# Thermal factor of one-boson spin relaxation: limits and scaling

## The rate

A hole in a quantum dot stores a qubit in its lowest Kramers doublet, called the spin here. A field $B$ splits the doublet by the Zeeman energy $E_Z=g\mu_B B$, where $g>0$ is the effective g-factor along the field. We keep these two levels and couple them linearly to a bath of harmonic modes:

$$H=\frac{E_Z}{2}\sigma_z+\sum_q\hbar\omega_q b_q^\dagger b_q+\sigma_x\sum_q\left(\lambda_q b_q+\lambda_q^* b_q^\dagger\right).$$

The $\sigma$ are Pauli matrices, $b_q$ annihilates a boson in mode $q$, and $\lambda_q$ is a coupling energy. We adopt three premises:

- The bath stays in equilibrium at temperature $T$.
- $E_Z$, $\lambda_q$ and $\omega_q$ do not depend on $T$.
- The coupling is weak: the width $\hbar/T_1$ is small compared with $E_Z$ and with the energy scale on which the bath's noise spectrum varies. Here $T_1$ is the relaxation time of the populations.

Fermi's golden rule then gives the emission rate into an empty bath,

$$\Gamma_0=\frac{2\pi}{\hbar}\sum_q|\lambda_q|^2\,\delta(E_Z-\hbar\omega_q).$$

At temperature $T$ each resonant mode holds on average $n=1/(e^{E_Z/kT}-1)$ bosons, with $k$ the Boltzmann constant. The oscillator matrix elements make the emission rate $\Gamma_0(n+1)$ and the absorption rate $\Gamma_0 n$. The upper-level population $p$ therefore obeys

$$\dot p=-\Gamma_0(n+1)\,p+\Gamma_0 n\,(1-p).$$

A deviation from equilibrium decays at the sum of the two rates, $\Gamma_0(2n+1)$:

$$\boxed{\frac{1}{T_1}=\Gamma_0\coth x,\qquad x=\frac{E_Z}{2kT}.}$$

We call $F=\coth x$ the thermal factor. Setting $\dot p=0$ gives the equilibrium polarization $P=1-2p=\tanh x$. Hence $T_1=P/\Gamma_0$: heating shortens $T_1$ and reduces the polarization by the same factor.

## Dimensional analysis

The quantities $\Gamma_0$, $E_Z$, $kT$ and $\hbar$ involve two dimensions, energy and time. They form two independent dimensionless groups, $x$ and $\epsilon=\hbar\Gamma_0/E_Z$. The golden-rule rate is linear in $\Gamma_0$, so $\epsilon$ drops out of $F$. Energy conservation selects one bath frequency, so the properties of the bath enter through $\Gamma_0$. Curves of $1/(\Gamma_0T_1)$ against $gB/T$ thus coincide for all dots that meet the premises.

The second group measures the coupling strength: the premise $\hbar/T_1\ll E_Z$ reads $\epsilon F\ll1$.

## Hot and cold limits

**Hot, $x\ll1$.** The expansion $\coth x=1/x+x/3-x^3/45+\dots$ gives

$$\frac{1}{T_1}=\frac{2kT\,\Gamma_0}{E_Z}\left[1+\frac{1}{12}\left(\frac{E_Z}{kT}\right)^2-\frac{1}{720}\left(\frac{E_Z}{kT}\right)^4+\dots\right].$$

The leading rate is linear in $T$. There is no temperature-independent term, because the $-1/2$ in $n=1/(2x)-1/2+x/6-\dots$ cancels the spontaneous contribution to $2n+1$. Weak coupling in this regime requires $kT\ll E_Z^2/(2\hbar\Gamma_0)$.

**Cold, $x\gg1$.** Expanding $n$ as a geometric series gives

$$\frac{1}{T_1}=\Gamma_0\left[1+2e^{-E_Z/kT}+2e^{-2E_Z/kT}+\dots\right].$$

The rate approaches the floor $\Gamma_0$ from above. Cooling at fixed field can therefore lengthen $T_1$ by at most the starting value of $F$.

**Crossover.** The asymptotes $F=1/x$ and $F=1$ meet at $x=1$, that is, at

$$T^*=\frac{E_Z}{2k}\quad\text{or}\quad B^*=\frac{2kT}{g\mu_B}.$$

Both underestimate the rate. Relative to the full rate, the hot asymptote falls short by $1-(\tanh x)/x$, which rises with $x$. The cold one falls short by $1-\tanh x$, which falls with $x$. The larger of the two asymptotes thus has its worst error at $x=1$, where it is 23.8% low.

For an error below 1%, the hot form needs $x$ below 0.174, and the cold form needs $x$ above 2.65.

The full thermal factor $F=\coth x$ is compared with its hot and cold asymptotes on logarithmic axes, where one curve serves for all dots that meet the premises. It lies above both, following $1/x$ at small $x$ and settling on the floor $F=1$ at large $x$. It departs most from the larger asymptote where the two cross, at $x=1$, and there $F$ = 1.31.

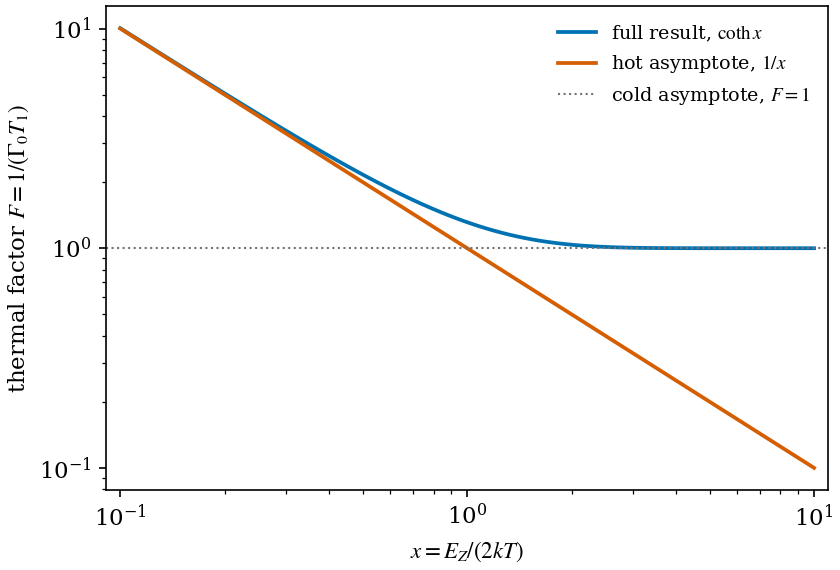

**Sensitivity.** The local temperature exponent is

$$\eta=\frac{\partial\ln(1/T_1)}{\partial\ln T}=\frac{2x}{\sinh2x}.$$

It falls from $1-2x^2/3$ in the hot regime to $4xe^{-2x}$ in the cold regime, passing $1/2$ at $x$ = 1.09.

## Scaling with field and dot size

The field changes $\Gamma_0$ as well as $F$, so field scaling needs a model of the bath. Take one isotropic acoustic branch, $\omega=vq$, with sound speed $v$, in a solid of density $\rho$ and volume $V$. The zero-point strain amplitude of a mode is $\sqrt{\hbar\omega/(2\rho Vv^2)}$.

Strain is even under time reversal, so by Kramers' theorem it cannot flip the spin at $B=0$. We take the spin-flip energy per unit strain to be linear in the field, $\kappa B$, and the same for all phonon directions.

Let the hole density be a spherical Gaussian of standard deviation $\ell$ along each axis. Averaging a plane wave over it gives a factor $e^{-q^2\ell^2/2}$, so

$$|\lambda_q|^2=\kappa^2B^2\,\frac{\hbar\omega}{2\rho Vv^2}\,e^{-q^2\ell^2}.$$

Summing over modes with the weight $Vq^2\,dq/(2\pi^2)$ yields

$$\Gamma_0=\frac{\kappa^2B^2E_Z^3}{2\pi\rho\hbar^4v^5}\,e^{-y^2},\qquad y=\frac{E_Z\ell}{\hbar v}.$$

The new group $y$ is the dot size times the resonant wavenumber. For small $x$ and $y$,

$$\frac{1}{T_1}=\frac{\kappa^2g^2\mu_B^2\,B^4\,kT}{\pi\rho\hbar^4v^5}\left(1+\frac{x^2}{3}-y^2+\dots\right).$$

At fixed $g$ and $\kappa$, the four limits of $1/T_1$ scale as follows, with their leading corrections.

| | Small dot, $y\ll1$ | Large dot, $y\gg1$ |
|---|---|---|
| Hot, $x\ll1$ | $TB^4(1+x^2/3-y^2)$ | $TB^4e^{-y^2}(1+x^2/3)$ |
| Cold, $x\gg1$ | $B^5(1+2e^{-2x}-y^2)$ | $B^5e^{-y^2}(1+2e^{-2x})$ |

One local field exponent covers all four:

$$m=\frac{\partial\ln(1/T_1)}{\partial\ln B}=5-\eta-2y^2.$$

The thermal factor removes up to one power of $B$. The exponent for $g$ at fixed $B$ and $\kappa$ is $m-2$, since the factor $\kappa^2B^2$ then stays constant. The rate peaks in field where $m=0$. Because $0<\eta<1$, the peak lies between $y=\sqrt2$ and $y=\sqrt{5/2}$.

The order of the two crossovers is set by a field-independent ratio,

$$\frac{y}{x}=\frac{T}{T_\ell},\qquad T_\ell=\frac{\hbar v}{2k\ell}.$$

For $T\ll T_\ell$, a rising field takes the rate from $B^4$ through $B^5$ to the Gaussian cutoff. For $T\gg T_\ell$, the cutoff arrives while the spin is still in the hot regime, and there is no $B^5$ range.

## A model germanium hole dot

Take a field of 0.1 T and a temperature of 300 mK. Then $kT$ is 25.9 μeV and $\mu_BB$ is 5.79 μeV, so the thermal crossover falls at $g$ = 8.93.

We compare three assumed g-factors: 0.2, 2 and 10. We also assume $\ell$ = 10 nm, $\kappa$ = 10 meV/T and $\rho$ = 5000 kg/m³. For the branch speed we set $v=\sqrt{C_{44}/\rho}$, with the germanium elastic constant $C_{44}$ = 67 GPa (compiled value, Råsander 2015, temperature not stated). This gives $v$ = 3660 m/s. The results below rest on these assumptions and describe the model dot.

| Quantity | $g$ = 0.2 | $g$ = 2 | $g$ = 10 |
|---|---|---|---|
| $E_Z$ (μeV) | 1.16 | 11.6 | 57.9 |
| $x$ | 0.0224 | 0.224 | 1.12 |
| $y$ | 0.00480 | 0.0480 | 0.240 |
| $F$ | 44.7 | 4.54 | 1.24 |
| $P$ | 0.0224 | 0.220 | 0.807 |
| $T^*$ (mK) | 6.72 | 67.2 | 336 |
| $B^*$ (T) | 4.47 | 0.447 | 0.0893 |
| $\eta$ | 1.000 | 0.967 | 0.483 |
| $m$ | 4.00 | 4.03 | 4.40 |
| $\Gamma_0$ (1/s) | 6.41 × 10⁻⁵ | 0.0640 | 7.57 |
| $T_1$ (s) | 349 | 3.44 | 0.107 |

**Smallest g-factor.** The spin is in the hot regime, and the hot asymptote errs by 0.0167%. Using $1/\Gamma_0$ as the lifetime would overestimate $T_1$ by a factor of 44.7. Cooling to 100 mK multiplies $T_1$ by 3.00. Halving the field instead multiplies it by 16.0.

**Largest g-factor.** The spin sits just on the cold side of the crossover, where neither asymptote meets the 1% tolerance. The same cooling multiplies $T_1$ by 1.24, against a ceiling of 1.24. Halving the field multiplies $T_1$ by 19.3, but lowers the polarization from 0.807 to 0.508.

**Field sweep.** Here $T_\ell$ is 1.40 K, so the thermal crossover precedes the size cutoff for every $g$. The two are too close for a full $B^5$ law to develop: $m$ reaches a maximum of 4.51, at $x$ = 1.7. For the largest g-factor the rate then peaks at 0.658 T, the field of shortest $T_1$.